# Appendix A. Grand angular momentum in $d$ dimensions: spectrum, degeneracy and barrier

## A.1 Premises and conventions

Let $\mathbf x=(x_1,\dots,x_d)$ be Cartesian coordinates in a Euclidean space of integer dimension $d\ge 2$. The hyperradius is $\rho=|\mathbf x|$, and the direction $\Omega=\mathbf x/\rho$ is a point of the unit sphere $S^{d-1}$. The volume element is $\rho^{d-1}\,d\rho\,d\Omega$, where $d\Omega$ is the rotation-invariant surface measure. Wave functions are single-valued scalar functions, and their angular dependence is square integrable over the whole sphere.

The Hamiltonian is nonrelativistic and has one mass $\mu$ for all coordinates:

$$H=-\frac{\hbar^2}{2\mu}\nabla^2+V(\mathbf x),\qquad \nabla^2=\sum_{i=1}^d\partial_i^2 . \tag{A1}$$

Here $\partial_i=\partial/\partial x_i$, and $V$ is a real function that is integrable over each sphere of radius $\rho>0$. Section A.6 brings a three-body problem with unequal masses to this form.

With $p_i=-i\hbar\partial_i$, the generators of rotations and the squared grand angular momentum are defined as the dimensionless operators

$$L_{ij}=\frac{x_ip_j-x_jp_i}{\hbar}=-i(x_i\partial_j-x_j\partial_i),\qquad \Lambda^2=\sum_{i<j}L_{ij}^2 . \tag{A2}$$

The physical squared angular momentum is $\hbar^2\Lambda^2$. We also use the dilation operator $D=\sum_i x_i\partial_i=\rho\,\partial_\rho$, which multiplies a homogeneous function by its degree.

## A.2 The algebra and the splitting of the Laplacian

The rule $[\partial_i,x_j]=\delta_{ij}$ gives $[L_{ij},x_k]=i(\delta_{ik}x_j-\delta_{jk}x_i)$, and the same relation with $p$ in place of $x$. Applying both to the products in $L_{kl}$ yields the commutators of the algebra $\mathfrak{so}(d)$,

$$[L_{ij},L_{kl}]=i\left(\delta_{ik}L_{jl}+\delta_{jl}L_{ik}-\delta_{il}L_{jk}-\delta_{jk}L_{il}\right). \tag{A3}$$

If $\varphi$ is the polar angle in the $(x_i,x_j)$ plane, then $L_{ij}=-i\,\partial/\partial\varphi$. Each $L_{ij}$ therefore commutes with functions of $\rho$ and acts on the direction $\Omega$. Rotations preserve $d\Omega$, so $L_{ij}$ and $\Lambda^2$ are symmetric operators on smooth functions on the sphere.

To relate $\Lambda^2$ to the Laplacian, write the sum over $i<j$ as half the sum over all $i$ and $j$, expand the square, and relabel the indices in two of the four terms:

$$\Lambda^2=-\sum_{i,j}\left(x_i\partial_j\,x_i\partial_j-x_i\partial_j\,x_j\partial_i\right).$$

In the first term, moving $\partial_j$ through $x_i$ gives

$$\sum_{i,j}x_i\partial_j\,x_i\partial_j=D+\rho^2\nabla^2 .$$

In the second term, $\sum_j\partial_jx_j=D+d$ and $x_iD=(D-1)x_i$ give

$$\sum_{i,j}x_i\partial_j\,x_j\partial_i=\sum_i x_i(D+d)\,\partial_i=(D+d-1)D .$$

Subtracting the first from the second, we obtain the operator identity

$$\Lambda^2=-\rho^2\nabla^2+D(D+d-2). \tag{A4}$$

The operators $\rho^2$, $\nabla^2$ and $D$ are rotation invariant, so $\Lambda^2$ commutes with every $L_{ij}$: it is the quadratic Casimir operator of the algebra (A3). Since $D^2=\rho^2\partial_\rho^2+\rho\,\partial_\rho$, solving (A4) for the Laplacian at $\rho>0$ gives

$$\nabla^2=\frac{\partial^2}{\partial\rho^2}+\frac{d-1}{\rho}\frac{\partial}{\partial\rho}-\frac{\Lambda^2}{\rho^2}. \tag{A5}$$

## A.3 The spectrum

### Eigenfunctions from harmonic polynomials

Let $\mathcal P_K$ be the space of homogeneous polynomials of degree $K$ in $x_1,\dots,x_d$ with complex coefficients. Let $\mathcal H_K$ be its subspace of harmonic polynomials, those with $\nabla^2h=0$. This subspace is nonzero for every $K=0,1,2,\dots$, because it contains $(x_1+ix_2)^K$.

For $h\in\mathcal H_K$ the first term of (A4) vanishes, and $Dh=Kh$. Write $h=\rho^KY(\Omega)$, which defines the hyperspherical harmonic $Y$. Because $\Lambda^2$ commutes with $\rho^K$,

$$\boxed{\Lambda^2Y=\lambda_KY,\qquad \lambda_K=K(K+d-2),\qquad K=0,1,2,\dots} \tag{A6}$$

The differences $\lambda_{K+1}-\lambda_K=2K+d-1$ are positive, so different degrees have different eigenvalues. As $\Lambda^2$ is symmetric, harmonics of different degree are orthogonal on the sphere.

### Decomposition of an arbitrary polynomial

To show that (A6) is the whole spectrum, we first prove that

$$\mathcal P_K=\mathcal H_K\oplus\rho^2\mathcal H_{K-2}\oplus\rho^4\mathcal H_{K-4}\oplus\cdots, \tag{A7}$$

where the sum ends at degree 0 or 1. Take $h_k\in\mathcal H_k$ and an integer $n\ge1$. The polynomial $\rho^{2n}h_k$ has degree $k+2n$ and is an eigenfunction of $\Lambda^2$ with eigenvalue $\lambda_k$. On it, (A4) gives $\rho^2\nabla^2$ the value $\lambda_{k+2n}-\lambda_k$, so that

$$\nabla^2\left(\rho^{2n}h_k\right)=2n(2n+2k+d-2)\,\rho^{2n-2}h_k . \tag{A8}$$

The coefficient is positive for $n\ge1$, $k\ge0$ and $d\ge2$.

Now use induction on $K$. For $K=0$ and $K=1$ every homogeneous polynomial is harmonic, and (A7) holds. Suppose that it holds in degree $K-2$, and let $f\in\mathcal P_K$. Then $\nabla^2f$ lies in $\mathcal P_{K-2}$ and can be written as

$$\nabla^2f=\sum_{1\le n\le K/2}\rho^{2n-2}h_{K-2n}$$

with harmonic $h_{K-2n}$. Define

$$\tilde f=\sum_{1\le n\le K/2}\frac{\rho^{2n}h_{K-2n}}{2n(2K-2n+d-2)} .$$

Equation (A8) with $k=K-2n$ shows that $\nabla^2\tilde f=\nabla^2f$. Hence $f-\tilde f$ is harmonic, and $f=(f-\tilde f)+\tilde f$ has the required form. The sum in (A7) is direct because its terms belong to different eigenvalues of $\Lambda^2$. This completes the induction.

### Completeness

On the unit sphere $\rho=1$, so by (A7) every polynomial restricts to a finite sum of hyperspherical harmonics. The restricted polynomials form an algebra that contains the constants, separates points and is closed under complex conjugation. By the Stone–Weierstrass theorem they are uniformly dense in the continuous functions on the compact sphere, and therefore dense in $L^2(S^{d-1})$.

Choosing an orthonormal basis within each degree thus gives a complete orthonormal set $Y_{K\nu}$, where $\nu$ labels the harmonics of degree $K$. A symmetric operator with a complete orthonormal set of eigenfunctions is essentially self-adjoint on their span, and its spectrum is the closure of the set of their eigenvalues. The $\lambda_K$ have no finite accumulation point. Equation (A6) is therefore the entire spectrum, and the eigenspace of $\lambda_K$ consists of the harmonics of degree $K$.

## A.4 The degeneracy

A homogeneous polynomial of given degree is fixed by its values on the unit sphere. The degeneracy $g_K$ of $\lambda_K$ consequently equals $\dim\mathcal H_K$. Comparing (A7) in degrees $K$ and $K-2$ gives $\mathcal P_K=\mathcal H_K\oplus\rho^2\mathcal P_{K-2}$, and so

$$g_K=\dim\mathcal P_K-\dim\mathcal P_{K-2},$$

with the second term equal to zero for $K<2$.

A basis of $\mathcal P_K$ is formed by the monomials $x_1^{n_1}\cdots x_d^{n_d}$ with $n_1+\dots+n_d=K$. Each corresponds to one arrangement of $K$ identical marks and $d-1$ dividers in a row, so $\dim\mathcal P_K=\binom{K+d-1}{d-1}$. For $K+d\ge3$ a common factor can be taken out of the difference:

$$g_K=\frac{(K+d-3)!}{K!\,(d-1)!}\Big[(K+d-1)(K+d-2)-K(K-1)\Big].$$

This form includes $K=0$ and $K=1$, where the term $K(K-1)$ vanishes as required. The bracket equals $(d-1)(2K+d-2)$, and the result is

$$\boxed{g_K=\frac{(2K+d-2)\,(K+d-3)!}{K!\,(d-2)!}\qquad (K+d\ge3).} \tag{A9}$$

The remaining case, $d=2$ with $K=0$, has the constant as its eigenfunction and $g_0=1$. For $d=2$ and $K\ge1$, (A9) gives $g_K=2$, corresponding to $e^{\pm iK\varphi}$. For $d=3$ the eigenvalue is $K(K+1)$ and the degeneracy is $2K+1$. For $d=4$ they are $K(K+2)$ and $(K+1)^2$.

## A.5 The hyperradial barrier

Put $s=(d-1)/2$. By completeness, a wave function can be expanded as

$$\Psi(\mathbf x)=\rho^{-s}\sum_{K,\nu}u_{K\nu}(\rho)\,Y_{K\nu}(\Omega). \tag{A10}$$

The square of the prefactor cancels the weight $\rho^{d-1}$ in the volume element. The squared norm of $\Psi$ is then $\sum_{K,\nu}\int_0^\infty|u_{K\nu}|^2d\rho$, as for a set of functions on a half-line.

With primes denoting derivatives with respect to $\rho$,

$$(\rho^{-s}u)'=\rho^{-s}\Big(u'-\frac{s}{\rho}u\Big),\qquad(\rho^{-s}u)''=\rho^{-s}\Big(u''-\frac{2s}{\rho}u'+\frac{s(s+1)}{\rho^2}u\Big).$$

Insert these into (A5), where $d-1=2s$. The terms in $u'$ cancel, and the radial terms in $u/\rho^2$ add up to $s(s+1)-2s^2=-s(s-1)$. Hence

$$\nabla^2\left(\rho^{-s}u\,Y_{K\nu}\right)=\rho^{-s}\left[u''-\frac{\lambda_K+s(s-1)}{\rho^2}\,u\right]Y_{K\nu}.$$

Since $\lambda_K=K(K+2s-1)$, the numerator factorises:

$$\lambda_K+s(s-1)=K^2+(2s-1)K+s(s-1)=(K+s-1)(K+s).$$

Projecting $H\Psi=E\Psi$ onto $Y_{K\nu}$ now gives the coupled hyperradial equations

$$\left[-\frac{\hbar^2}{2\mu}\frac{d^2}{d\rho^2}+B_K(\rho)\right]u_{K\nu}+\sum_{K',\nu'}V_{K\nu,K'\nu'}(\rho)\,u_{K'\nu'}=E\,u_{K\nu}, \tag{A11}$$

where $V_{K\nu,K'\nu'}=\int Y_{K\nu}^*\,V\,Y_{K'\nu'}\,d\Omega$ and the barrier is

$$\boxed{B_K(\rho)=\frac{\hbar^2}{2\mu\rho^2}\left(K+\frac{d-3}{2}\right)\left(K+\frac{d-1}{2}\right).} \tag{A12}$$

The barrier has two parts. The term $K(K+d-2)$ is the angular kinetic energy, and the term $s(s-1)=(d-1)(d-3)/4$ comes from removing the radial weight. With

$$\ell=K+\frac{d-3}{2},$$

their sum is $\ell(\ell+1)=(K+d/2-1)^2-1/4$. For $K=0$ this is negative in $d=2$, zero in $d=3$ and positive in $d\ge4$. For $K\ge1$ it is positive in every $d\ge2$.

If $V$ depends on $\rho$ alone, its matrix is diagonal and the equations (A11) decouple. Each hyperradial level with grand angular momentum $K$ then occurs in $g_K$ copies.

We shall need the case $V=-Q/\rho$ with $Q>0$. At the origin we impose the regular behaviour $u\propto\rho^{\ell+1}$, for which $\Psi$ begins as the harmonic polynomial $\rho^KY_{K\nu}$. The function $u=\rho^{\ell+1}e^{-\rho/b}$ satisfies

$$u''=\left[\frac{\ell(\ell+1)}{\rho^2}-\frac{2(\ell+1)}{b\rho}+\frac1{b^2}\right]u .$$

In (A11) the first term cancels the barrier. Matching the terms in $1/\rho$ and the constant terms gives

$$b=\frac{(\ell+1)\hbar^2}{\mu Q},\qquad E=-\frac{\hbar^2}{2\mu b^2}=-\frac{\mu Q^2}{2\hbar^2(\ell+1)^2}. \tag{A13}$$

This solution has no node at $\rho>0$. By Sturm's oscillation theorem it is the lowest regular solution for the given $K$.

## A.6 Three particles in a plane: $d=4$

### Coordinates

Consider two electrons of mass $m_e$ at positions $\mathbf r_1$ and $\mathbf r_2$ in a plane, and a hole of mass $m_h$ at $\mathbf r_3$. Choose $\mu=2m_e+m_h$, the total mass, and let $\mathbf R$ be the centre of mass. With the reduced masses $\mu_{ee}=m_e/2$ and $\mu_{ee,h}=2m_em_h/\mu$, define the scaled Jacobi vectors

$$\boldsymbol\xi=\sqrt{\frac{\mu_{ee}}{\mu}}\,(\mathbf r_1-\mathbf r_2),\qquad\boldsymbol\eta=\sqrt{\frac{\mu_{ee,h}}{\mu}}\left(\mathbf r_3-\frac{\mathbf r_1+\mathbf r_2}{2}\right). \tag{A14}$$

Separating centre-of-mass and relative coordinates, first for the electron pair and then for that pair and the hole, gives

$$m_e(r_1^2+r_2^2)+m_hr_3^2=\mu\,(R^2+\xi^2+\eta^2).$$

The map from the mass-weighted positions to $\sqrt\mu\,(\mathbf R,\boldsymbol\xi,\boldsymbol\eta)$ is therefore orthogonal and preserves the Laplacian. The kinetic energy becomes $-(\hbar^2/2\mu)(\nabla_R^2+\nabla_\xi^2+\nabla_\eta^2)$. For a translation-invariant potential the centre of mass separates, leaving (A1) with $d=4$ and $\mathbf x=(\xi_1,\xi_2,\eta_1,\eta_2)$. The hyperradius $\rho=\sqrt{\xi^2+\eta^2}$ is the mass-weighted root-mean-square distance of the particles from their centre of mass. The general results become

$$\lambda_K=K(K+2),\qquad g_K=(K+1)^2,\qquad B_K=\frac{\hbar^2}{2\mu\rho^2}\Big(K+\frac12\Big)\Big(K+\frac32\Big). \tag{A15}$$

### Multiplets and electron exchange

Form the triples $\mathbf L=(L_{23},L_{31},L_{12})$ and $\mathbf N=(L_{14},L_{24},L_{34})$. By (A3), $\mathbf J^\pm=(\mathbf L\pm\mathbf N)/2$ are two mutually commuting angular momenta. The product $\mathbf L\cdot\mathbf N=\mathbf N\cdot\mathbf L$ is proportional to $\sum\epsilon_{ijkl}\,x_i\partial_j\,x_k\partial_l$, which vanishes by the antisymmetry of the Levi-Civita symbol. It follows that

$$(\mathbf J^+)^2=(\mathbf J^-)^2=\frac{\Lambda^2}{4}=\frac K2\left(\frac K2+1\right).$$

Both angular momenta have quantum number $j=K/2$. A product multiplet has $(2j+1)^2=(K+1)^2$ states, so by (A15) each level consists of a single such multiplet.

Exchange of the electrons reverses $\boldsymbol\xi$ and leaves $\boldsymbol\eta$ unchanged. It is the rotation $e^{i\pi L_{12}}$, with $L_{12}=J_3^++J_3^-$. Its trace within a level is

$$\tau_K=\Big(\sum_{m=-j}^{j}e^{i\pi m}\Big)^2 .$$

Successive terms of the sum have opposite signs, so $\tau_K=1$ for even $K$ and $\tau_K=0$ for odd $K$. The numbers of exchange-symmetric and exchange-antisymmetric harmonics are therefore

$$g_K^{\rm s}=\frac{(K+1)^2+\tau_K}{2},\qquad g_K^{\rm a}=\frac{(K+1)^2-\tau_K}{2}. \tag{A16}$$

Let the electrons carry internal labels, spin and valley, on which $H$ does not depend. By the Pauli principle an antisymmetric internal state goes with a symmetric spatial function, and a symmetric internal state with an antisymmetric one. Since $g_0^{\rm a}=0$, a symmetric internal state requires $K\ge1$. Its lowest barrier is $B_1=5B_0$.

## A.7 Numerical illustration: a model trion in a monolayer

As a model of a negative trion in a monolayer semiconductor such as MoS$_2$, take the three particles of Section A.6 with isotropic parabolic bands. The assumed masses are $m_e$ = 0.5 $m_0$ and $m_h$ = 0.6 $m_0$, where $m_0$ is the free-electron mass. The particles interact through a Coulomb potential with an assumed constant relative permittivity $\varepsilon$ = 10:

$$V=\gamma\left(\frac1{r_{12}}-\frac1{r_{13}}-\frac1{r_{23}}\right),\qquad\gamma=\frac{e^2}{4\pi\varepsilon_0\varepsilon},\qquad r_{ij}=|\mathbf r_i-\mathbf r_j| .$$

Energy is measured from that of the three particles at rest at infinite separation. All the numbers below belong to this model and are not properties of the material.

The total mass is $\mu$ = 1.6 $m_0$. At the hyperradius $\rho_0$ = 1 nm the energy scale $\hbar^2/(2\mu\rho_0^2)$ is 23.8 meV, and (A15) and (A16) give the following values.

| $K$ | $\lambda_K$ | $g_K$ | $g_K^{\rm s}$ | $g_K^{\rm a}$ | $\ell(\ell+1)$ | $B_K(\rho_0)$ in meV |
|---|---|---|---|---|---|---|
| 0 | 0 | 1 | 1 | 0 | 0.75 | 17.9 |
| 1 | 3 | 4 | 2 | 2 | 3.75 | 89.3 |
| 2 | 8 | 9 | 5 | 4 | 8.75 | 208 |
| 3 | 15 | 16 | 8 | 8 | 15.75 | 375 |

To compare the lowest barrier with the interaction, we need the diagonal element of $V$ for $K=0$. The harmonic is constant, so this element is the average of $V$ over $S^3$. Write $\xi=\rho\cos\alpha$ and $\eta=\rho\sin\alpha$ with $0\le\alpha\le\pi/2$, and let $\varphi_\xi$ and $\varphi_\eta$ be the polar angles of the two vectors. Then $d\Omega=\sin\alpha\cos\alpha\,d\alpha\,d\varphi_\xi\,d\varphi_\eta$, and

$$\left\langle\frac1\xi\right\rangle=\frac1\rho\,\frac{\int_0^{\pi/2}\sin\alpha\,d\alpha}{\int_0^{\pi/2}\sin\alpha\cos\alpha\,d\alpha}=\frac2\rho .$$

By (A14), $\langle1/r_{12}\rangle=2\sqrt{\mu_{ee}/\mu}\,/\rho$. The two electron–hole separations are

$$\mathbf r_{1,2}-\mathbf r_3=\pm\frac12\sqrt{\frac{\mu}{\mu_{ee}}}\;\boldsymbol\xi-\sqrt{\frac{\mu}{\mu_{ee,h}}}\;\boldsymbol\eta .$$

The squares of the two coefficients add up to $\mu/\mu_{eh}$, where $\mu_{eh}=m_em_h/(m_e+m_h)$. A rotation through a common angle in the $(x_1,x_3)$ and $(x_2,x_4)$ planes therefore turns either separation into $\sqrt{\mu/\mu_{eh}}\,\boldsymbol\xi$. This rotation preserves $d\Omega$, so each electron–hole average is $2\sqrt{\mu_{eh}/\mu}\,/\rho$. The sum of barrier and averaged interaction is

$$U_0(\rho)=\frac{3\hbar^2}{8\mu\rho^2}-\frac Q\rho,\qquad Q=2\gamma\,\frac{2\sqrt{\mu_{eh}}-\sqrt{\mu_{ee}}}{\sqrt\mu}. \tag{A17}$$

For the assumed parameters $Q$ is positive and equals 124 meV nm. Equation (A13) with $\ell=1/2$ gives the length $b=3\hbar^2/(2\mu Q)$ = 0.576 nm. The barrier exceeds the averaged attraction for $\rho<b/4$, that is, below 0.144 nm. Setting $U_0'=0$ locates the minimum at $\rho=b/2$ = 0.288 nm, where $U_0=-3\hbar^2/(2\mu b^2)$ = −215 meV.

The lowest state within the $K=0$ channel is $\Psi\propto e^{-\rho/b}$. Its mean hyperradius is $2b$ = 1.15 nm, and its energy is

$$E_0=-\frac{2\mu Q^2}{9\hbar^2},$$

which equals −71.7 meV. Since $E_0$ is the expectation value of the full Hamiltonian in this state, the variational principle makes it an upper bound on the lowest energy of the model.

The same formula (A13) gives the energy of one electron bound to the hole. For this exciton $d=2$, $K=0$ and $\ell=-1/2$, with mass $\mu_{eh}$ and strength $\gamma$, so $E_X=-2\mu_{eh}\gamma^2/\hbar^2$ = −148 meV. The ratio of the two energies is

$$\frac{E_0}{E_X}=\frac49\left(2-\sqrt{\frac{\mu_{ee}}{\mu_{eh}}}\right)^2,$$

which equals 0.483. Thus $E_0$ lies above $E_X$, the energy of an exciton and a distant electron at rest. Any trion state of the model that is bound below this threshold must contain harmonics with $K>0$.

The comparison of $E_0$ with $E_X$ is drawn below together with the $K=0$ potential $U_0(\rho)$ of (A17), for $m_e$ = 0.5 $m_0$, $m_h$ = 0.6 $m_0$ and $\varepsilon$ = 10. The barrier and the averaged attraction form a well whose minimum, −215 meV at $\rho$ = 0.288 nm, lies below the exciton threshold at −148 meV. The hyperradial zero-point motion nevertheless raises the lowest level of this channel to −71.7 meV, above the threshold.

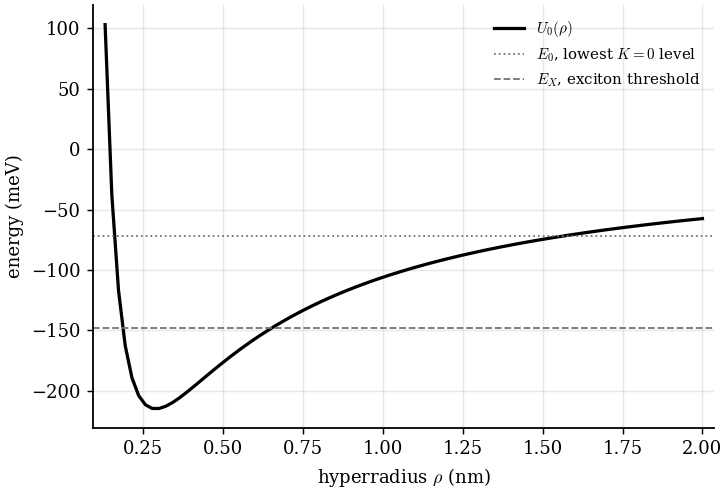

